# Symmetry conditions for chirality and polarity

## Premises

**Student:** Chirality and a permanent dipole both look like a lack of symmetry. Why should they need two different conditions?

**Lecturer:** Chirality concerns whether an object can be turned into its mirror image. A dipole concerns whether its symmetry operations leave a vector unchanged. We start from three premises, and add a fourth when we reach the dipole.

1. The object is a rigid, finite set of points $\mathbf r_a$, not all on one line. Each point carries a label, such as a chemical element. The origin is the centroid, the unweighted mean of the positions, and the axes are right-handed.
2. A symmetry operation is a distance-preserving map of space that carries each point onto a point with the same label. Operations move the object and leave the axes fixed.
3. The object is *achiral* if a rotation and a translation can superpose its mirror image on it, label on label. Otherwise it is *chiral*.

**Student:** Distance-preserving maps include translations, yet point groups contain none. You cannot just drop them.

**Lecturer:** The choice of origin removes them. Every distance-preserving map has the form $\mathbf r\mapsto R\mathbf r+\mathbf t$ with $R^{\mathsf T}R=E$, where $E$ is the unit matrix. It takes the mean of a set of points to the mean of their images. A symmetry operation permutes the points, so their mean stays at the origin and $\mathbf t=0$. Products and inverses of symmetry operations are again symmetry operations, so the matrices $R$ form a group $G$, the point group.

Taking determinants in $R^{\mathsf T}R=E$ gives $\det R=\pm1$. We call $R$ *proper* for the plus sign and *improper* for the minus sign.

The group is finite. Since the points are not collinear, two of their position vectors, $\mathbf a$ and $\mathbf b$, are linearly independent. The permutation fixes their images, and

$$R(\mathbf a\times\mathbf b)=(\det R)\,(R\mathbf a)\times(R\mathbf b)$$

fixes the image of a third independent vector. A permutation and a sign therefore determine $R$, and there are finitely many of each. We write $|G|$ for the number of elements.

**Student:** So far "improper" is just a sign. What does such an operation do?

**Lecturer:** By Euler's rotation theorem, a proper orthogonal matrix in three dimensions is a rotation about some axis. With that axis along $z$ it reads

$$C(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta&0\\ \sin\theta&\cos\theta&0\\0&0&1\end{pmatrix}.$$

If $R$ is improper, then $-R$ is proper, because $\det(-R)=-\det R$ in three dimensions. With the mirror $\sigma_h=\mathrm{diag}(1,1,-1)$ we have $-C(\theta)=\sigma_hC(\theta+\pi)$. Every improper operation is thus a rotation-reflection $S(\theta)=\sigma_hC(\theta)$ about some axis. A mirror is $S(0)$, and the inversion is $S(\pi)=-E$. The traces, which do not depend on the choice of axes, are

$$\operatorname{tr}C(\theta)=1+2\cos\theta,\qquad \operatorname{tr}S(\theta)=-1+2\cos\theta. \tag{1}$$

The symbols $C_n$ and $S_n$ denote these operations for $\theta=2\pi/n$, and also the groups they generate.

## The condition for chirality

**Student:** Your third premise says "its mirror image" without naming the mirror. Could the answer depend on which one I pick?

**Lecturer:** Moving a mirror parallel to itself translates the image, so we may take it through the origin. For two such mirrors $M$ and $M'$, write $M'=(M'M^{-1})M$. The factor in brackets has determinant $+1$, so the two images differ by a rotation, which premise 3 allows.

Now call the object $X$ and its image $MX$. Both have their centroids at the origin, so a superposition involves no translation. If $X$ is achiral, there is a rotation $U$ with

$$UMX=X.$$

Then $UM$ belongs to $G$, and $\det(UM)=-1$. The group contains an improper element.

Conversely, let $G$ contain an improper element $S$, and define $U=SM^{-1}$. Its determinant is $(-1)(-1)=+1$, so it is a rotation, and

$$U(MX)=SX=X.$$

This rotation superposes the mirror image on the object. We have proved both directions:

**A rigid object is chiral if and only if its point group contains no improper element.**

**Student:** I would simply look for a mirror plane or an inversion centre. Isn't that the same test?

**Lecturer:** It misses the group $S_4=\{E,S_4,C_2,S_4^3\}$. By (1), its two improper elements have trace $-1$, whereas a mirror has trace $1$ and the inversion has trace $-3$. An object with this group has neither a mirror plane nor an inversion centre, yet the rotation $U=S_4M^{-1}$ superposes its mirror image on it.

## The groups of chiral objects

**Student:** Then I need all finite groups of rotations. With infinitely many axes to choose from, why should there be a short list?

**Lecturer:** Begin with one axis. In a finite group of rotations about it, other than $\{E\}$, take the smallest positive angle $\theta_0$. Every other angle, and $2\pi$ itself, is a multiple of $\theta_0$, since a remainder would be a smaller positive angle in the group. Hence $\theta_0=2\pi/n$, and the group is $C_n$.

Now take any group of rotations with $N=|G|\ge2$ elements. Call a unit vector a *pole* if some element other than $E$ leaves it fixed. Each such element has two poles, the two ends of its axis. The group permutes the poles: if $R$ fixes $\mathbf p$, then $gRg^{-1}$ fixes $g\mathbf p$ for any $g$ in $G$. The poles therefore fall into orbits, sets whose members are carried into one another, which we number $i=1,\dots,\ell$.

The rotations that fix a pole of orbit $i$ form a group $C_{n_i}$ with $n_i\ge2$. By the orbit–stabiliser theorem for finite groups, that orbit has $N/n_i$ poles. Count the pairs made of an element other than $E$ and one of its poles, first by elements and then by poles:

$$2(N-1)=\sum_{i=1}^{\ell}\frac{N}{n_i}(n_i-1).$$

Division by $N$ gives

$$2-\frac2N=\sum_{i=1}^{\ell}\left(1-\frac1{n_i}\right). \tag{2}$$

**Student:** That is one equation with an unknown number of unknowns.

**Lecturer:** But they are integers, and both sides are bounded. The left side is at least $1$ and less than $2$. Each term on the right is at least $1/2$ and less than $1$. One term is too little and four are too much, so $\ell=2$ or $\ell=3$.

For $\ell=2$, equation (2) becomes $N/n_1+N/n_2=2$. Both terms are positive integers, so $n_1=n_2=N$. There are two poles and hence one axis, and the group is $C_N$.

For $\ell=3$ it becomes

$$\frac1{n_1}+\frac1{n_2}+\frac1{n_3}=1+\frac2N>1.$$

Order the numbers as $n_1\le n_2\le n_3$. If $n_1\ge3$, the sum is at most $1$, so $n_1=2$. If then $n_2\ge4$, the sum is again at most $1$, so $n_2$ is $2$ or $3$. For $n_2=2$, any $n_3=n\ge2$ works, with $N=2n$. For $n_2=3$ we need $1/n_3>1/6$, which leaves $n_3=3,4,5$. The classification theorem for finite rotation groups in three dimensions assigns one group, up to orientation, to each solution:

| $(n_1,n_2,n_3)$ | $N$ | Group | Description |
|---|---|---|---|
| $(2,2,n)$ | $2n$ | $D_n$ | an $n$-fold axis and $n$ twofold axes perpendicular to it |
| $(2,3,3)$ | 12 | $T$ | rotations of a regular tetrahedron |
| $(2,3,4)$ | 24 | $O$ | rotations of a regular octahedron |
| $(2,3,5)$ | 60 | $I$ | rotations of a regular icosahedron |

With the trivial group $C_1$ included, **the groups of chiral objects are $C_n$ ($n\ge1$), $D_n$ ($n\ge2$), $T$, $O$ and $I$.**

## The condition for a dipole

**Student:** Labelled points have no dipole moment. You need charges, and I see no reason why the charges must share the symmetry of the points.

**Lecturer:** That is premise 4. The object carries a charge density $\rho$ of total charge zero, with $\rho(R^{-1}\mathbf r)=\rho(\mathbf r)$ for every $R$ in $G$. Point charges count as delta functions. The permanent dipole is

$$\boldsymbol\mu=\int\mathbf r\,\rho(\mathbf r)\,d^3r,$$

and we assume that the integral converges absolutely. A shift of origin changes it by the total charge times the shift, hence not at all.

The invariance holds, for example, for a nondegenerate electronic eigenstate with the nuclei fixed at the points and no external field. The Hamiltonian then commutes with each operation of $G$, so the transformed state has the same energy. Being nondegenerate, it equals the original state times a phase factor, which cancels in the density.

Apply $R$ to the dipole and substitute $\mathbf r'=R\mathbf r$, whose Jacobian is $|\det R|=1$:

$$R\boldsymbol\mu=\int R\mathbf r\,\rho(\mathbf r)\,d^3r=\int\mathbf r'\rho(R^{-1}\mathbf r')\,d^3r'=\boldsymbol\mu. \tag{3}$$

**Student:** That is a separate condition for every element. Must I solve them all?

**Lecturer:** One average contains them all. Define

$$P=\frac1{|G|}\sum_{R\in G}R. \tag{4}$$

Multiplication by a fixed element $g$ permutes the elements of the group, since it can be undone by $g^{-1}$. It merely reorders the sum, so $gP=P$. Averaging this relation over $g$ gives $P^2=P$. Also $P^{\mathsf T}=P$, because $R^{\mathsf T}=R^{-1}$ and the inverses run through the whole group. Thus $P$ is an orthogonal projector.

If every element fixes a vector $\mathbf v$, then (4) gives $P\mathbf v=\mathbf v$. Conversely, if $P\mathbf v=\mathbf v$, then $g\mathbf v=gP\mathbf v=P\mathbf v=\mathbf v$ for every $g$. The conditions (3) are therefore equivalent to

$$\boldsymbol\mu=P\boldsymbol\mu. \tag{5}$$

**A nonzero permanent dipole requires $P\ne0$.** We call such a group *polar*.

Since $P^2=P$, each eigenvalue of $P$ is $0$ or $1$. The number $p$ of independent dipole components that the symmetry allows is then the trace,

$$p=\operatorname{tr}P=\frac1{|G|}\sum_{R\in G}\operatorname{tr}R, \tag{6}$$

and (1) supplies each term.

**Student:** For chirality you proved "if and only if". Here you say "requires". Does a polar group force a dipole or not?

**Lecturer:** It does not. The density $\rho=0$ satisfies premise 4 for every group and has no dipole. But a polar group does allow one. Choose $\mathbf r_0$ with $P\mathbf r_0\ne0$, put a charge $q$ at $R\mathbf r_0$ for each $R$, and put $-q|G|$ at the origin. This distribution is neutral and invariant, and its dipole is

$$\boldsymbol\mu=q\sum_{R\in G}R\mathbf r_0=q|G|\,P\mathbf r_0\ne0.$$

The group decides in which subspace the dipole lies, and the charges decide its value there.

## The polar groups

**Student:** To find the polar groups you would have to evaluate (6) for every point group, and you have not listed those with improper elements.

**Lecturer:** We can construct the polar ones directly. Suppose $P\ne0$, and put $z$ along a vector that all elements fix. Each element is orthogonal, so it also maps the $xy$ plane onto itself:

$$R=\begin{pmatrix}A&0\\0&1\end{pmatrix},$$

with $A$ an orthogonal $2\times2$ matrix. If $\det A=+1$, then $R$ is a rotation about $z$. If $\det A=-1$, then

$$A=\begin{pmatrix}\cos\alpha&\sin\alpha\\ \sin\alpha&-\cos\alpha\end{pmatrix},$$

which is the reflection in the line at angle $\alpha/2$ to the $x$ axis. In that case $R$ is a mirror whose plane contains $z$.

The proper elements form a finite group of rotations about one axis, which we showed to be $C_n$. If there are no others, $G=C_n$. If there is a mirror $\sigma$, then $\sigma^{-1}R$ is proper for every improper $R$. The improper elements are then the $n$ products $\sigma C_n^j$ with $j=0,\dots,n-1$, all of them mirrors containing the axis. This group is called $C_{nv}$.

Conversely, every element of $C_n$ or $C_{nv}$ fixes $\hat{\mathbf z}$, so $P\hat{\mathbf z}=\hat{\mathbf z}$ and $P\ne0$.

**Student:** You have lost $C_s$. A single mirror leaves a whole plane of vectors unchanged.

**Lecturer:** It is the case $n=1$, since $C_{1v}=\{E,\sigma\}=C_s$. Naming it separately, **the finite polar groups are $C_n$ ($n\ge1$), $C_s$ and $C_{nv}$ ($n\ge2$).** In $C_1$ the dipole may point anywhere, and $p=3$. In $C_s$ it lies in the mirror plane, and $p=2$. For $n\ge2$ the rotation $C_n$ fixes no nonzero vector of the $xy$ plane, so the dipole lies along the axis and $p=1$.

**Student:** The groups $C_n$ are on both lists. I still suspect that one property implies the other.

**Lecturer:** Equations (1) and (6) show that all four combinations occur:

| Group | Improper element | $p$ | Result |
|---|---|---|---|
| $C_2$ | none | $(3-1)/2=1$ | chiral, polar |
| $D_2$ | none | $(3-1-1-1)/4=0$ | chiral, nonpolar |
| $C_s$ | mirror | $(3+1)/2=2$ | achiral, polar |
| $S_4$ | $S_4$, $S_4^3$ | $(3-1-1-1)/4=0$ | achiral, nonpolar |

**Student:** And premise 1 shuts out linear molecules. What becomes of them?

**Lecturer:** For two or more points on a line the group is infinite, so we use (3) in place of the finite sum (4). Every plane containing the line is a mirror, so the object is achiral. The half-turn about the line forces $\boldsymbol\mu$ to lie along it. If some operation reverses the line, the group is called $D_{\infty h}$ and $\boldsymbol\mu=0$. Otherwise it is called $C_{\infty v}$, and a dipole along the line is allowed.

## Counting the crystal classes

**Student:** Both lists are infinite, and a crystal has no centroid. How do you get a finite count for crystals?

**Lecturer:** Replace premise 1. A crystal is a labelled set of points whose translation symmetries form a three-dimensional lattice, with finitely many points per cell. Its operations are $\mathbf r\mapsto R\mathbf r+\mathbf t$, and its point group consists of their matrices $R$.

The chirality proof carries over with the translation kept. The map $\mathbf r\mapsto U\mathbf r+\mathbf t$ superposes the mirror image on the crystal if and only if $\mathbf r\mapsto UM\mathbf r+\mathbf t$ is a symmetry operation. So a crystal is chiral if and only if its point group has no improper element. We call it polar if its point group has $P\ne0$.

Now undo a symmetry operation, translate by a lattice vector $\boldsymbol\tau$, and apply the operation again. The result is the translation by $R\boldsymbol\tau$, so $R$ maps the lattice onto itself. Each basis vector has finitely many lattice vectors of its own length to go to, so the point group is finite. A *crystal class* is a finite group of orthogonal matrices that preserves some lattice, with groups that differ by orientation counted as one.

In a primitive basis of the lattice, $R$ has integer entries and hence an integer trace. For a rotation, (1) then makes $2\cos\theta$ an integer:

$$2\cos\frac{2\pi}{n}\in\{2,-2,-1,0,1\},\qquad n=1,2,3,4,6.$$

This removes every other $n$ from our lists, and it removes $I$, which has fivefold axes. What remains is:

| Property | Classes | Count |
|---|---|---|
| chiral | $C_1,C_2,C_3,C_4,C_6,D_2,D_3,D_4,D_6,T,O$ | $5+4+2=11$ |
| polar | $C_1,C_2,C_3,C_4,C_6,C_s,C_{2v},C_{3v},C_{4v},C_{6v}$ | $5+5=10$ |

**Student:** You have shown that the others are impossible. You have not shown that these are possible.

**Lecturer:** Two lattices suffice. The simple cubic lattice is preserved by all permutations and sign changes of the coordinates. These include $C_1$, $C_2$, $C_4$, $D_2$, $D_4$, $T$, $O$, $C_s$, $C_{2v}$ and $C_{4v}$. The simple hexagonal lattice, made of triangular nets stacked directly above one another, is preserved by $D_6$ and $C_{6v}$, and so by their subgroups $C_3$, $C_6$, $D_3$ and $C_{3v}$.

No two entries of a row coincide, because they differ in the number of elements, in the highest order of a rotation, or in the presence of mirrors. There are thus **11 chiral and 10 polar crystal classes**, and the five classes $C_n$ are both.

## Twisted biphenyl

**Student:** I want to see an object that is chiral and still has no dipole, with actual coordinates.

**Lecturer:** Take a rigid model of biphenyl, two regular carbon hexagons joined by a bond along $z$. All its parameters are assumed, so the numbers belong to the model. The ring bond $d$ is 1.4 Å, the link $L$ is 1.5 Å, and the C–H bond $h$ is 1.1 Å. The twist $\varphi$ between the ring planes is 40°.

Ring A has its centre at height $z_0=L/2+d$ and its sites at

$$\mathbf r_k(s)=s\sin\frac{k\pi}{3}\,\mathbf u+\left(z_0+s\cos\frac{k\pi}{3}\right)\hat{\mathbf z},\qquad \mathbf u=\left(\cos\frac\varphi2,\ \sin\frac\varphi2,\ 0\right).$$

The carbons have $s=d$ and $k=0,\dots,5$. The hydrogens have $s=b=d+h$ and $k\ne3$, since the carbon with $k=3$ forms the link. Ring B is the image of ring A under $C_{2x}=\mathrm{diag}(1,-1,-1)$. Its plane contains $\hat{\mathbf z}$ and $\mathbf u'=C_{2x}\mathbf u$.

By construction $C_{2x}$ exchanges the rings. The half-turn $C_{2z}=\mathrm{diag}(-1,-1,1)$ sends $k$ to $-k$, modulo 6, within each ring. Their product is $C_{2y}=\mathrm{diag}(-1,1,-1)$. With $E$ these form $D_2$.

**Student:** That shows that the group contains $D_2$. One overlooked improper element would ruin the claim.

**Lecturer:** For the carbons, $|\mathbf r_k|^2=z_0^2+d^2+2z_0d\cos(k\pi/3)$ is smallest at $k=3$. Every operation must therefore keep or exchange the two link carbons. If it exchanges them, multiplication by $C_{2x}$ gives one that keeps them, so it is enough to find the latter.

Such an operation preserves $z$. The carbons of A lie above the $xy$ plane and those of B below it, so it preserves each ring, and hence each of the lines along $\mathbf u$ and $\mathbf u'$. In the $xy$ plane, the orthogonal maps that preserve the first line are the identity, the reflection in that line, and their negatives. The reflection turns $\mathbf u'$ from the angle $-\varphi/2$ to $3\varphi/2$, a change of $2\varphi$. For $0<\varphi<\pi/2$ this is no multiple of $\pi$, so the reflection and its negative fail to preserve the second line. That leaves $E$ and $C_{2z}$. The group is $D_2$, and the model is chiral.

**Student:** Can one number tell it from its mirror image, however I turn the two?

**Lecturer:** Sum over all atoms to form

$$Q=\sum_a\mathbf r_a\mathbf r_a^{\mathsf T},\qquad K=\sum_a\det\left(\mathbf r_a,\ Q\mathbf r_a,\ Q^2\mathbf r_a\right).$$

Under any orthogonal $R$, the matrix $Q$ becomes $RQR^{\mathsf T}$. Each column of each determinant is then multiplied by $R$, so $K$ becomes $(\det R)K$. Rotations preserve $K$, and mirrors reverse it.

Each off-diagonal element of $Q$ is reversed by one of the half-turns of $D_2$ and so vanishes. For the diagonal ones put $w=s\sin(k\pi/3)$. Then $w^2=3s^2/4$ for $k=1,2,4,5$, and $w=0$ otherwise. The four corresponding cosines sum to zero, so over ring A

$$\sum w^2=W=3(d^2+b^2),\qquad \sum w^2z=z_0W.$$

A full hexagon has $\sum z^2=6z_0^2+3s^2$, and the absent hydrogen would be at $z=z_0-b$. With $x=w\cos(\varphi/2)$ and $y=w\sin(\varphi/2)$, and equal contributions from ring B,

$$Q_x=W(1+\cos\varphi),\qquad Q_y=W(1-\cos\varphi),$$

$$Q_z=2\left[12z_0^2+W-(z_0-b)^2\right],\qquad \sum_ax_ay_az_a=z_0W\sin\varphi.$$

Taking $x_a$, $y_a$ and $z_a$ out of the rows of each determinant leaves the Vandermonde determinant $(Q_y-Q_x)(Q_z-Q_x)(Q_z-Q_y)$. Therefore

$$K=-z_0W^2\sin2\varphi\,\left[(Q_z-W)^2-W^2\cos^2\varphi\right].$$

Our parameters give $z_0$ = 2.15 Å, $W$ = 24.6 Å² and $Q_z$ = 160.0 Å², so $K$ = −2.31 × 10⁷ Å⁹. The mirror image has $K$ = 2.31 × 10⁷ Å⁹, and no rotation can turn one value into the other. The formula gives $K=0$ at $\varphi=0$ and $\varphi=\pi/2$, where the plane of ring A is a mirror of the whole model.

The model and its mirror image have opposite $K$ at every twist, as the plot against $\varphi$ shows for fixed $d$ = 1.4 Å, $L$ = 1.5 Å and $h$ = 1.1 Å. The two curves lie farthest apart near $\varphi=\pi/4$ and meet only at the achiral ends, where the rings are coplanar or perpendicular. Everywhere between, the sign of $K$ tells the two forms apart.

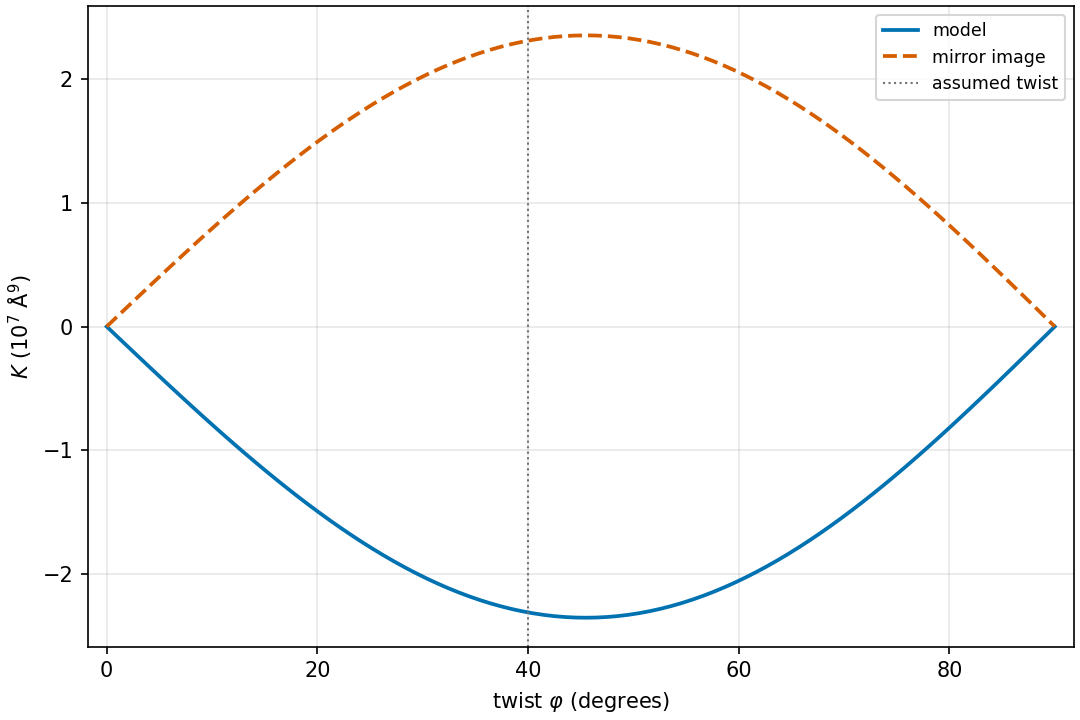

**Student:** Now give the bonds charges. Each ring lacks one hydrogen, so each must have a dipole.

**Lecturer:** Each does. Put an assumed charge $q$ of 0.1 elementary charges on every hydrogen and $-q$ on the carbon bonded to it. Each bond contributes $qh$ along its outward direction. The six outward directions of a hexagon sum to zero, and the missing one in ring A is $-\hat{\mathbf z}$. Hence $\boldsymbol\mu_A=qh\,\hat{\mathbf z}$, of magnitude 0.528 debye. Ring B has $\boldsymbol\mu_B=C_{2x}\boldsymbol\mu_A=-qh\,\hat{\mathbf z}$, and the total is zero.

**Student:** That could be an accident of your charges.

**Lecturer:** The projector does not contain them:

$$P=\tfrac14\left[E+\mathrm{diag}(1,-1,-1)+\mathrm{diag}(-1,1,-1)+\mathrm{diag}(-1,-1,1)\right]=0.$$

By (5), every neutral density with this symmetry has zero dipole. To obtain one we must lower the group. Without moving any atom, give the hydrogen at $k=0$ in ring A a new label, and give its bond the charges $\pm q'$, with $q'$ an assumed 0.3 elementary charges. The two operations that exchange the rings are lost. The group becomes $C_2$, the projector becomes $\tfrac12(E+C_{2z})=\mathrm{diag}(0,0,1)$, and the dipole is $(q'-q)h\,\hat{\mathbf z}$, of magnitude 1.06 debye.

The positions have not changed, so both versions have $K$ = −2.31 × 10⁷ Å⁹. The relabelled model, with group $C_2$, is chiral and polar. The twisted biphenyl model, with group $D_2$, is chiral and has no permanent dipole.